# Electrostatic shear constants of a Coulomb lattice

Point ions in a uniform electron background resist shear through electrostatics alone. This tutorial derives the two shear constants of the bcc and fcc lattices, first obtained by Fuchs, and applies the fcc result to a model metal line.

## Premises and conventions

1. Ions of charge $Ze$ rest on a bcc or fcc lattice with one ion per primitive cell. The volume per ion is $v$, the ion density is $n=1/v$, and $a$ is the edge of the cubic cell.
2. A uniform background of opposite charge makes the crystal neutral and stays uniform under strain.
3. The strain is homogeneous and keeps the volume. Any energy that depends on density alone then stays fixed and drops out.

SI units are used, with
$$\kappa=\frac{Z^2e^2}{4\pi\varepsilon_0},\qquad \ell=v^{1/3},\qquad r_{WS}=\left(\frac{3v}{4\pi}\right)^{1/3}.$$

Lattice vectors $\mathbf r=(x,y,z)$ are measured in units of $\ell$, so the lattice has one ion per unit volume. The axes lie along the cube edges.

## Step 1: two volume-conserving shears

Move each ion from $\mathbf r$ to $e^{sA}\mathbf r$, with one of the matrices
$$A'=\begin{pmatrix}1&0&0\\0&-1&0\\0&0&0\end{pmatrix},\qquad A_{44}=\begin{pmatrix}0&1&0\\1&0&0\\0&0&0\end{pmatrix}.$$

Both are traceless, so $\det e^{sA}=e^{s\,\mathrm{tr}A}=1$. All ions remain equivalent by translation and are centres of inversion, so no net force arises and no internal displacement has to be added.

For $A'$ the strains are $\varepsilon_1=-\varepsilon_2=s$ to first order. The cubic strain energy per volume is
$$\tfrac12C_{11}(\varepsilon_1^2+\varepsilon_2^2)+C_{12}\varepsilon_1\varepsilon_2=(C_{11}-C_{12})s^2=2C's^2,\qquad C'=\tfrac12(C_{11}-C_{12}).$$

For $A_{44}$ the engineering shear is $\gamma=2s$, and $\tfrac12C_{44}\gamma^2=2C_{44}s^2$. The electrostatic contributions are therefore defined, at fixed volume, by
$$C=\frac n4E''(0),$$
where $E(s)$ is the electrostatic energy per ion and $C$ is $C'$ or $C_{44}$.

## Step 2: the energy as an integral over Gaussians

The Coulomb potential is a superposition of Gaussians:
$$\frac1r=\int_0^\infty u^{-1/2}e^{-\pi ur^2}\,du .$$

For one Gaussian, define $\Theta_s(u)=\sum_{\mathbf r}e^{-\pi u|e^{sA}\mathbf r|^2}$, including the origin. Its three contributions per ion are:

- ion–ion: $\tfrac12(\Theta_s-1)$, where $-1$ removes the self-term;
- ion–background: $-\int e^{-\pi ur^2}d^3r=-u^{-3/2}$;
- background–background: $+\tfrac12u^{-3/2}$.

Adding them and integrating over $u$ gives
$$E(s)=\frac{\kappa}{2\ell}\int_0^\infty u^{-1/2}\left[\Theta_s(u)-1-u^{-3/2}\right]du .$$

The convention is that the lattice sum is done before the integral over $u$. Step 4 shows that this is Ewald's prescription, in which the zero wave vector is left out.

## Step 3: the second derivative

Since $A$ is symmetric,
$$|e^{sA}\mathbf r|^2=\mathbf r\cdot e^{2sA}\mathbf r=r^2+2s\,\mathbf r\cdot A\mathbf r+2s^2\,\mathbf r\cdot A^2\mathbf r+\dots$$

The first derivative of $\Theta_s$ at $s=0$ contains $\sum(x^2-y^2)e^{-\pi ur^2}$ or $\sum2xy\,e^{-\pi ur^2}$. These vanish by the exchange $x\leftrightarrow y$ and the reflection $x\to-x$. The second derivative is
$$D(u)=\sum_{\mathbf r}\left[4\pi^2u^2(\mathbf r\cdot A\mathbf r)^2-4\pi u\,\mathbf r\cdot A^2\mathbf r\right]e^{-\pi ur^2}.$$

In both cases $\mathbf r\cdot A^2\mathbf r=x^2+y^2$. Introduce the moments
$$M_4=\sum x^4e^{-\pi ur^2},\quad M_{22}=\sum x^2y^2e^{-\pi ur^2},\quad M_2=\sum x^2e^{-\pi ur^2}.$$

Cubic symmetry turns $(x^2-y^2)^2$ into $2(x^4-x^2y^2)$ under the sum, and $(2xy)^2$ is $4x^2y^2$. Hence
$$D'=8\pi u\left[\pi u(M_4-M_{22})-M_2\right],\qquad D_{44}=8\pi u\left[2\pi uM_{22}-M_2\right].$$

The terms $-1$ and $-u^{-3/2}$ do not depend on $s$, so they contribute nothing to $E''$.

## Step 4: Ewald's split

Let $\hat L$ be the dual of lattice $L$: the set of vectors $\mathbf g$ for which $\mathbf g\cdot\mathbf r$ is an integer for every lattice vector. Straining $L$ by $e^{sA}$ strains $\hat L$ by $e^{-sA}$. For unit density, Poisson summation gives
$$\Theta_{L,s}(u)=u^{-3/2}\,\Theta_{\hat L,-s}(1/u).$$

The term $\mathbf g=0$ equals $u^{-3/2}$, which is what the background subtracts. Two derivatives in $s$ are unaffected by the sign of $s$, so
$$D_L(u)=u^{-3/2}D_{\hat L}(1/u).$$

Thus $D_L$ vanishes exponentially for $u\to0$ as well as for $u\to\infty$, uniformly for small strain, which permits differentiation under the integral. Split the integral at $u=1$ and put $w=1/u$ in the lower part:
$$\int_0^1u^{-2}D_{\hat L}(1/u)\,du=\int_1^\infty D_{\hat L}(w)\,dw .$$

Therefore
$$E''(0)=\frac{\kappa}{2\ell}K_L,\qquad K_L=\int_1^\infty\left[u^{-1/2}D_L(u)+D_{\hat L}(u)\right]du .$$

With $C=nE''/4$ and $r_{WS}=(3/4\pi)^{1/3}\ell$, the shear constant is
$$\boxed{C=\frac18\left(\frac{3}{4\pi}\right)^{1/3}K_L\,\frac{n\kappa}{r_{WS}}=\frac{K_L}{8}\,\frac{\kappa}{v^{4/3}}}$$

## Step 5: sums for bcc and fcc

At unit density the cube edges are $b=2^{1/3}$ for bcc and $b=4^{1/3}$ for fcc. The dual of bcc consists of the vectors $(h,k,l)/2^{1/3}$ with integer $h,k,l$ and even $h+k+l$. This is an fcc lattice of edge $2/2^{1/3}=4^{1/3}$. The two lattices are thus each other's duals, and one set of sums serves both.

Each three-dimensional sum factorises into the row sums
$$p_j=\sum_m(bm)^je^{-\pi ub^2m^2},\qquad q_j=\sum_m\left[b(m+\tfrac12)\right]^je^{-\pi ub^2(m+1/2)^2}.$$

The bcc cell has sites at the corner and the centre:
$$M_4=p_4p_0^2+q_4q_0^2,\quad M_{22}=p_2^2p_0+q_2^2q_0,\quad M_2=p_2p_0^2+q_2q_0^2 .$$

The fcc cell has sites at the corner and three face centres:
$$M_4=p_4(p_0^2+q_0^2)+2q_4q_0p_0,$$
$$M_{22}=(p_2^2+q_2^2)p_0+2p_2q_2q_0,$$
$$M_2=p_2(p_0^2+q_0^2)+2q_2q_0p_0 .$$

For the numerical values, $m$ runs from $-5$ to $5$ and the integrals end at $u=$ 12. The last two columns follow from $v=a^3/2$ for bcc and $v=a^3/4$ for fcc.

| Lattice | $C_{44}$ in $n\kappa/r_{WS}$ | $C'$ in $n\kappa/r_{WS}$ | $C_{44}$ in $\kappa/a^4$ | $C'$ in $\kappa/a^4$ |
|---|---|---|---|---|
| bcc | 0.1828 | 0.0245 | 0.742 | 0.0995 |
| fcc | 0.1853 | 0.0207 | 1.90 | 0.212 |

All four constants are positive, so both shears raise the electrostatic energy of either lattice.

In both lattices the $C_{44}$ shear gives a much larger area under the integrand of $E''(0)$ than the $C'$ shear does. The curves show $u^{-1/2}D(u)$ at unit density, and the area under each, taken over all $u$, is proportional to the shear constant. For each shear, the bcc and fcc curves meet at $u=1$, as the duality relation of Step 4 requires.

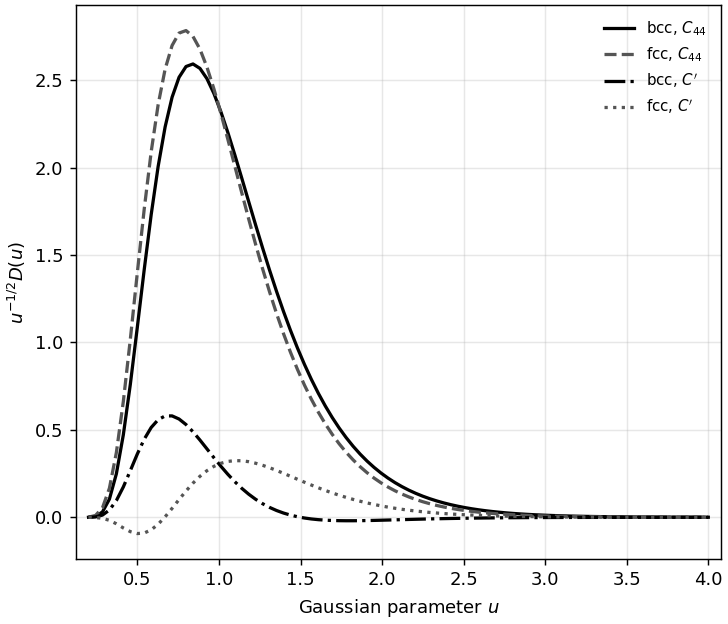

## Step 6: a sum rule as a check

The combination $2C'+3C_{44}$ can be found from the unstrained energy. Cubic symmetry gives $\sum r^4e^{-\pi ur^2}=3M_4+6M_{22}$ and $\sum r^2e^{-\pi ur^2}=3M_2$. Since $\partial_u$ brings down $-\pi r^2$,
$$2D'+3D_{44}=\tfrac{16}{3}u^2\,\Theta_{uu}+\tfrac{40}{3}u\,\Theta_u ,$$
where subscripts denote derivatives of $\Theta=\Theta_0$.

The right-hand operator gives zero on $1$ and on $u^{-3/2}$. Thus $\Theta$ may be replaced by $\psi=\Theta-1-u^{-3/2}$. Integration by parts gives
$$\int_0^\infty u^{3/2}\psi_{uu}\,du=\tfrac34\int_0^\infty u^{-1/2}\psi\,du,\qquad \int_0^\infty u^{1/2}\psi_u\,du=-\tfrac12\int_0^\infty u^{-1/2}\psi\,du .$$

The boundary terms vanish because $\psi\to-1$ with exponentially small slope at $u\to0$, and $\psi\to-u^{-3/2}$ at $u\to\infty$. The total factor is $4-\tfrac{20}{3}=-\tfrac83$, and $C=nE''/4$ yields
$$2C'+3C_{44}=-\tfrac23\,nE(0).$$

The split of Step 4, applied to the energy itself, gives
$$E(0)=\frac{\kappa}{2\ell}\left\{\int_1^\infty\left[u^{-1/2}(\Theta_L-1)+(\Theta_{\hat L}-1)\right]du-3\right\},$$
where $-3$ collects $-\int_1^\infty u^{-2}du-\int_0^1u^{-1/2}du$.

For bcc, $E(0)=$ −0.8959 $\kappa/r_{WS}$. The sum rule then requires $2C'+3C_{44}=$ 0.5973 $n\kappa/r_{WS}$, and the table's constants give 0.5973 $n\kappa/r_{WS}$.

## Numerical illustration: a model metal line

Consider a single-crystal metal line modelled as an fcc lattice of point ions in a uniform electron background. The assumed ion charge number is $Z=$ 3, and the assumed cube edge is $a=$ 0.4 nm.

The ion density is $n=4/a^3=$ 6.25 × 10²² cm$^{-3}$, and $r_{WS}=$ 0.156 nm. The unit of the shear constants is
$$\frac{n\kappa}{r_{WS}}=830\ \text{GPa}.$$

Multiplication by the fcc coefficients gives
$$C_{44}=154\ \text{GPa},\qquad C'=17.2\ \text{GPa},\qquad \frac{C_{44}}{C'}=8.96.$$

From the energy density $\tfrac12C_{44}\gamma^2$, the electrostatic shear stress is $\tau=C_{44}\gamma$. A shear of $\gamma=$ 0.1 percent between two cube axes therefore produces an electrostatic stress of 154 MPa in this model line.